## Appendix: Layer stripping in differential Hall profiling

**Conventions.** The film lies in the $xy$ plane, $z$ is the depth below the original surface, and the axes $x,y,z$ are right-handed. The magnetic field $B$ points along $+z$. The carriers are holes of charge $+e$, density $p(z)$ and drift mobility $\mu(z)>0$, and the film is uniform in $x$ and $y$. The local conductivity is $\sigma=ep\mu$. Each difference $\Delta$ means the value before removal minus the value after removal. All transport results are taken to first order in $B$.

### Problem 1. Response of one sublayer

Holes at depth $z$ have a single relaxation time, so that their mean velocity obeys $\mathbf v=\mu(\mathbf E+\mathbf v\times\mathbf B)$. Find the in-plane current density to first order in $B$, and introduce the Hall factor.

**Solution.** The in-plane components of the velocity equation are

$$v_x=\mu(E_x+Bv_y),\qquad v_y=\mu(E_y-Bv_x).$$

Inserting each equation in the other gives

$$v_x=\mu\,\frac{E_x+\mu B E_y}{1+\mu^2B^2},\qquad v_y=\mu\,\frac{E_y-\mu B E_x}{1+\mu^2B^2}.$$

The denominator differs from 1 in second order. Multiplication by $ep$ therefore yields

$$J_x=\sigma(E_x+\mu B E_y),\qquad J_y=\sigma(E_y-\mu B E_x).$$

For a more general isotropic in-plane response, the coefficient of $B$ in the brackets need not equal the drift mobility. Write it as the Hall mobility

$$\mu_H=r\mu ,$$

which defines the Hall factor $r>0$. The single relaxation time corresponds to $r=1$. The first-order response is then

$$J_x=\sigma(E_x+\mu_H B E_y),\qquad J_y=\sigma(E_y-\mu_H B E_x).\tag{1}$$

For electrons of density $n$ the terms in $B$ change sign, because the drift velocity is opposite to the field while the current is not. The stripping formulas (5)–(7) then hold with $n$ in place of $p$ and with the magnitude of the Hall coefficient.

### Problem 2. What a sheet measurement adds up

A long bar carries current along $x$, and no net current flows along $y$. The substrate carries no current. Express the sheet conductance $G_s$ and the sheet Hall coefficient $R_{Hs}=E_y/(K_xB)$ by integrals over depth, where $K_x$ is the current per unit width.

**Solution.** Far from the ends and side edges of the bar, the fields do not depend on $x$ or $y$. A static electric field has no curl, so

$$\frac{\partial E_x}{\partial z}=\frac{\partial E_z}{\partial x}=0,\qquad \frac{\partial E_y}{\partial z}=\frac{\partial E_z}{\partial y}=0.$$

All sublayers thus share the same in-plane field. Define

$$G_s=\int\sigma\,dz,\qquad H=\int\sigma\mu_H\,dz=\int e\,r\,p\,\mu^2\,dz .\tag{2}$$

Integration of (1) over depth gives

$$K_x=G_sE_x+BHE_y,\qquad K_y=G_sE_y-BHE_x .$$

The condition $K_y=0$ fixes $E_y=BHE_x/G_s$. The second term of $K_x$ is then of order $B^2$, which leaves $K_x=G_sE_x$. Hence

$$R_{Hs}=\frac{H}{G_s^2},\qquad H=R_{Hs}G_s^2 .\tag{3}$$

For a bar so wide that the regions at its side edges can be neglected, the current is $I=K_xw$ and the Hall voltage is $V_H=E_yw$, where $w$ is the width. The coefficient is then $V_H/(IB)$.

The condition $K_y=0$ concerns the sum of the transverse currents. A sublayer whose $\mu_H$ differs from the sheet Hall mobility

$$m=\frac{H}{G_s}=R_{Hs}G_s\tag{4}$$

carries the transverse current density $J_y=\sigma B E_x(m-\mu_H)$. These currents cancel in the integral over depth. The coefficient $R_{Hs}$ is therefore a ratio of sums, whereas $G_s$ and $H$ are sums themselves.

### Problem 3. The stripping formulas

A layer of thickness $t$ is removed. The profiles $p(z)$, $\mu(z)$ and $r(z)$ below the cut stay unchanged. Find the density and mobility in the removed layer, first for uniform properties within it and then for vanishing thickness.

**Solution.** The integrals (2) before and after removal share the part below the cut. Subtraction cancels that part, and for a uniform removed layer it leaves

$$\Delta G_s=ep\mu t,\qquad \Delta H=e\,r\,p\,\mu^2t .$$

The ratio $\Delta H/\Delta G_s$ is $r\mu$, and the ratio $(\Delta G_s)^2/\Delta H$ is $ept/r$. Define the apparent quantities

$$\boxed{\;\mu_H=\frac{\Delta H}{\Delta G_s},\qquad p_H=\frac{(\Delta G_s)^2}{e\,t\,\Delta H}\;}\tag{5}$$

The drift mobility and the density follow as

$$\mu=\frac{\mu_H}{r},\qquad p=r\,p_H .\tag{6}$$

For unit Hall factor, (5) gives $\mu$ and $p$ directly. The product $p\mu=p_H\mu_H=\Delta G_s/(et)$ does not depend on $r$.

For continuous stripping let $s$ be the total depth removed, and let $\sigma$ and $\mu_H$ be continuous at $s$ with $\sigma(s)>0$. The lower limit of the integrals (2) is now $s$, so $dG_s/ds=-\sigma(s)$ and $dH/ds=-\sigma(s)\mu_H(s)$. Hence

$$\mu_H(s)=\frac{dH/ds}{dG_s/ds},\qquad p_H(s)=-\frac{(dG_s/ds)^2}{e\,dH/ds}.\tag{7}$$

A profile with closed integrals shows the difference between local and sheet values. Take $r=1$, $p=p_0e^{-z/\lambda}$ and $\mu=\mu_0(1+z/\lambda)$, and set $x=s/\lambda$. Then

$$G_s=ep_0\mu_0\lambda\,(x+2)e^{-x},\qquad H=ep_0\mu_0^2\lambda\,(x^2+4x+5)e^{-x}.$$

Equation (7) returns $\mu_0(1+x)$ and $p_0e^{-x}$, which are the local values at the cut. The sheet Hall mobility (4) is instead $\mu_0(x^2+4x+5)/(x+2)$. At $x=0$ it equals $\tfrac52\mu_0$, while the mobility at the surface is $\mu_0$.

The mobility in units of $\mu_0$ is plotted against the removed depth $x=s/\lambda$ for this profile, with $r=1$. The sheet Hall mobility of the remaining film lies above the local mobility at every cut shown, because the deeper, more mobile holes enter its average. The gap between the two curves narrows as stripping proceeds, but it does not close.

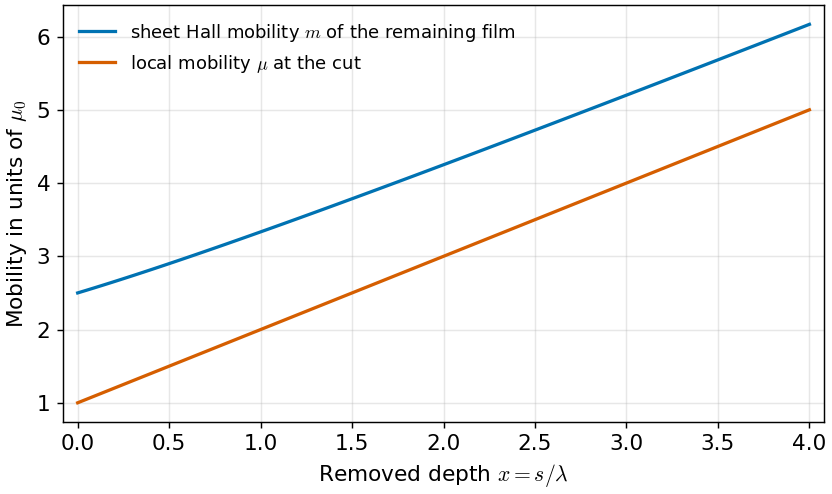

### Problem 4. Variation inside the removed layer

Let $r=1$. Determine what (5) returns when $p$ and $\mu$ vary within the removed layer. Evaluate the result for linear profiles.

**Solution.** With integrals over the removed layer, (5) becomes

$$\mu_H=\frac{\int p\mu^2dz}{\int p\mu\,dz},\qquad p_H=\frac{\left(\int p\mu\,dz\right)^2}{t\int p\mu^2dz}.$$

The first expression is the mean mobility weighted by conductivity. For the second, the Cauchy–Schwarz inequality with the functions $\sqrt p$ and $\sqrt p\,\mu$ gives

$$\left(\int p\mu\,dz\right)^2\le\int p\,dz\int p\mu^2dz
\quad\Longrightarrow\quad p_H\le\frac1t\int p\,dz .\tag{8}$$

The apparent density is thus at most the mean density. Equality holds when $\mu$ is constant wherever holes are present. The same inequality over the whole film states that $1/(eR_{Hs})=G_s^2/(eH)$ is at most the number of holes per area.

For linear profiles use the coordinate $u$, which runs from $-1$ at the top of the removed layer to $+1$ at its bottom. Set $p=p_m(1+bu)$ and $\mu=\mu_m(1+au)$ with $|a|<1$ and $|b|\le1$. Since the mean of $u^2$ is $\tfrac13$ and odd powers average to zero,

$$\langle p\mu\rangle=p_m\mu_m\left(1+\frac{ab}{3}\right),\qquad
\langle p\mu^2\rangle=p_m\mu_m^2D,\qquad D=1+\frac{a^2+2ab}{3}.$$

It follows that

$$\frac{\mu_H}{\mu_m}=\frac{D}{1+ab/3},\qquad
\frac{p_H}{p_m}=\frac{(1+ab/3)^2}{D}=1-\frac{a^2}{3}\,\frac{1-b^2/3}{D}.\tag{9}$$

A density gradient alone, with $a=0$, leaves both ratios equal to 1. A mobility gradient lowers the apparent density in second order in $a$.

### Problem 5. Propagation of reading errors

Let the indices 0 and 1 denote the states before and after one removal. Find the relative errors of $\mu_H$ and $p_H$ to first order in the errors of $G_0,G_1,R_0,R_1$ and $t$, where $R_i$ is the sheet Hall coefficient. Compare independent errors with a common scale error.

**Solution.** From $H_i=R_iG_i^2$ and $m_i=R_iG_i$,

$$d(\Delta H)=2m_0\,dG_0-2m_1\,dG_1+G_0^2\,dR_0-G_1^2\,dR_1 .$$

The logarithmic differentials of (5) are

$$\frac{d\mu_H}{\mu_H}=\frac{d(\Delta H)}{\Delta H}-\frac{d(\Delta G)}{\Delta G},\qquad
\frac{dp_H}{p_H}=2\frac{d(\Delta G)}{\Delta G}-\frac{d(\Delta H)}{\Delta H}-\frac{dt}{t}.$$

Use $\Delta H=\mu_H\Delta G$ and define, for $i=0,1$,

$$\alpha_i=\frac{G_i}{\Delta G}\left(\frac{2m_i}{\mu_H}-1\right),\qquad
\beta_i=\frac{2G_i}{\Delta G}\left(1-\frac{m_i}{\mu_H}\right),\qquad
\eta_i=\frac{H_i}{\Delta H}.$$

The errors become

$$\frac{d\mu_H}{\mu_H}=\alpha_0\frac{dG_0}{G_0}-\alpha_1\frac{dG_1}{G_1}+\eta_0\frac{dR_0}{R_0}-\eta_1\frac{dR_1}{R_1},$$

$$\frac{dp_H}{p_H}=\beta_0\frac{dG_0}{G_0}-\beta_1\frac{dG_1}{G_1}-\eta_0\frac{dR_0}{R_0}+\eta_1\frac{dR_1}{R_1}-\frac{dt}{t}.$$

For independent errors with relative standard deviations $g_G$ for each conductance, $g_R$ for each Hall coefficient and $g_t$ for the thickness, the variances add:

$$\left(\frac{\delta\mu_H}{\mu_H}\right)^2=(\alpha_0^2+\alpha_1^2)g_G^2+(\eta_0^2+\eta_1^2)g_R^2,$$

$$\left(\frac{\delta p_H}{p_H}\right)^2=(\beta_0^2+\beta_1^2)g_G^2+(\eta_0^2+\eta_1^2)g_R^2+g_t^2.\tag{10}$$

Since $\eta_0-\eta_1=1$ and $\eta_1>0$ while conducting material remains, $\eta_0$ exceeds 1. An independent error of $R_0$ is therefore amplified.

A common relative error of both conductances enters through $\alpha_0-\alpha_1=1$ and $\beta_0-\beta_1=0$. It passes unamplified into $\mu_H$ and cancels in $p_H$. A common relative error of both Hall coefficients enters $\mu_H$ with factor $+1$ and $p_H$ with factor $-1$.

### Problem 6. A boron-doped ultrashallow layer after laser annealing

A model boron-doped layer in n-type silicon has been laser annealed. The junction isolates it from the substrate, and holes carry all its current. Four layers of thickness $t=$ 4 nm each are removed, and the hole profiles below each cut stay unchanged. The field is 0.5 T. The model readings are:

| Layers removed | $G_s$ (mS) | $R_{Hs}$ (m²/C) |
|---:|---:|---:|
| 0 | 1.860 | 2.09 |
| 1 | 1.187 | 3.46 |
| 2 | 0.541 | 8.71 |
| 3 | 0.137 | 45.3 |
| 4 | 0.0256 | 312 |

Find the profiles for an assumed unit Hall factor. Then estimate the effects of another Hall factor, of reading errors and of gradients within a layer.

**Solution.** Equation (3) gives $H$ for each state. For the first removal,

$$\Delta G_s=G_0-G_1,\qquad \Delta H=R_0G_0^2-R_1G_1^2 .$$

The values of $H$ before and after this removal are 72.3 and 48.8 mS cm²/(V s). Layer $k$ spans the depths from $(k-1)t$ to $kt$. Equation (5) yields:

| Layer $k$ | $\Delta G_s$ (mS) | $\Delta H$ (mS cm²/(V s)) | $\mu$ (cm²/(V s)) | $p$ (cm⁻³) |
|---:|---:|---:|---:|---:|
| 1 | 0.673 | 23.6 | 35.0 | 3.00 × 10²⁰ |
| 2 | 0.646 | 23.3 | 36.0 | 2.80 × 10²⁰ |
| 3 | 0.404 | 17.0 | 42.1 | 1.50 × 10²⁰ |
| 4 | 0.111 | 6.46 | 58.0 | 3.00 × 10¹⁹ |

In this model the density falls and the mobility rises from layer to layer. The sheet Hall mobility of the complete film, $R_0G_0$, is 38.9 cm²/(V s). It lies above the mobility of the first layer because the deeper layers enter the average.

*Field.* The first-order treatment can be checked by adding the full conductivity tensors of Problem 1 for the four layers and the remaining film. The remaining film is represented by one uniform layer with its measured $G_s$ and sheet Hall mobility. At the stated field, the resulting initial Hall coefficient differs from the first-order value by a fraction 2.3 × 10⁻⁷.

*Hole count.* The four removed layers and the remaining film, the latter counted as $1/(eR_4)$, contain together 3.06 × 10¹⁴ cm⁻² holes. The initial coefficient alone gives $1/(eR_0)=$ 2.99 × 10¹⁴ cm⁻². The second value is smaller, in agreement with (8) applied to a film of unequal layers.

*Hall factor.* If the Hall factor is instead assumed to be 0.8 throughout, (6) changes the first layer to $\mu=$ 43.8 cm²/(V s) and $p=$ 2.40 × 10²⁰ cm⁻³. Its conductivity is unchanged.

*Reading errors.* Assume independent relative standard errors of 0.2 % for each $G_s$, 0.5 % for each $R_{Hs}$ and 5 % for $t$. Equation (10) then gives, for the first layer, a relative error of 2.0 % in mobility and 5.3 % in density. Without the thickness term the density error would be 1.9 %, so the thickness term is the largest contribution to the density error in this model.

*Gradients.* Represent the third layer by linear profiles, with slopes taken from its neighbours. The centres of layers 2 and 4 are $2t$ apart, and $u$ changes by 1 over $t/2$, so

$$a=\frac{\mu_4-\mu_2}{4\mu_3},\qquad b=\frac{p_4-p_2}{4p_3}.$$

The tabulated values give $a=$ 0.131 and $b=$ −0.417. Equation (9) then gives $\mu_H/\mu_m=$ 0.9873 and $p_H/p_m=$ 0.9945. For these slopes, both the apparent mobility and the apparent density lie below the values at the centre of the layer.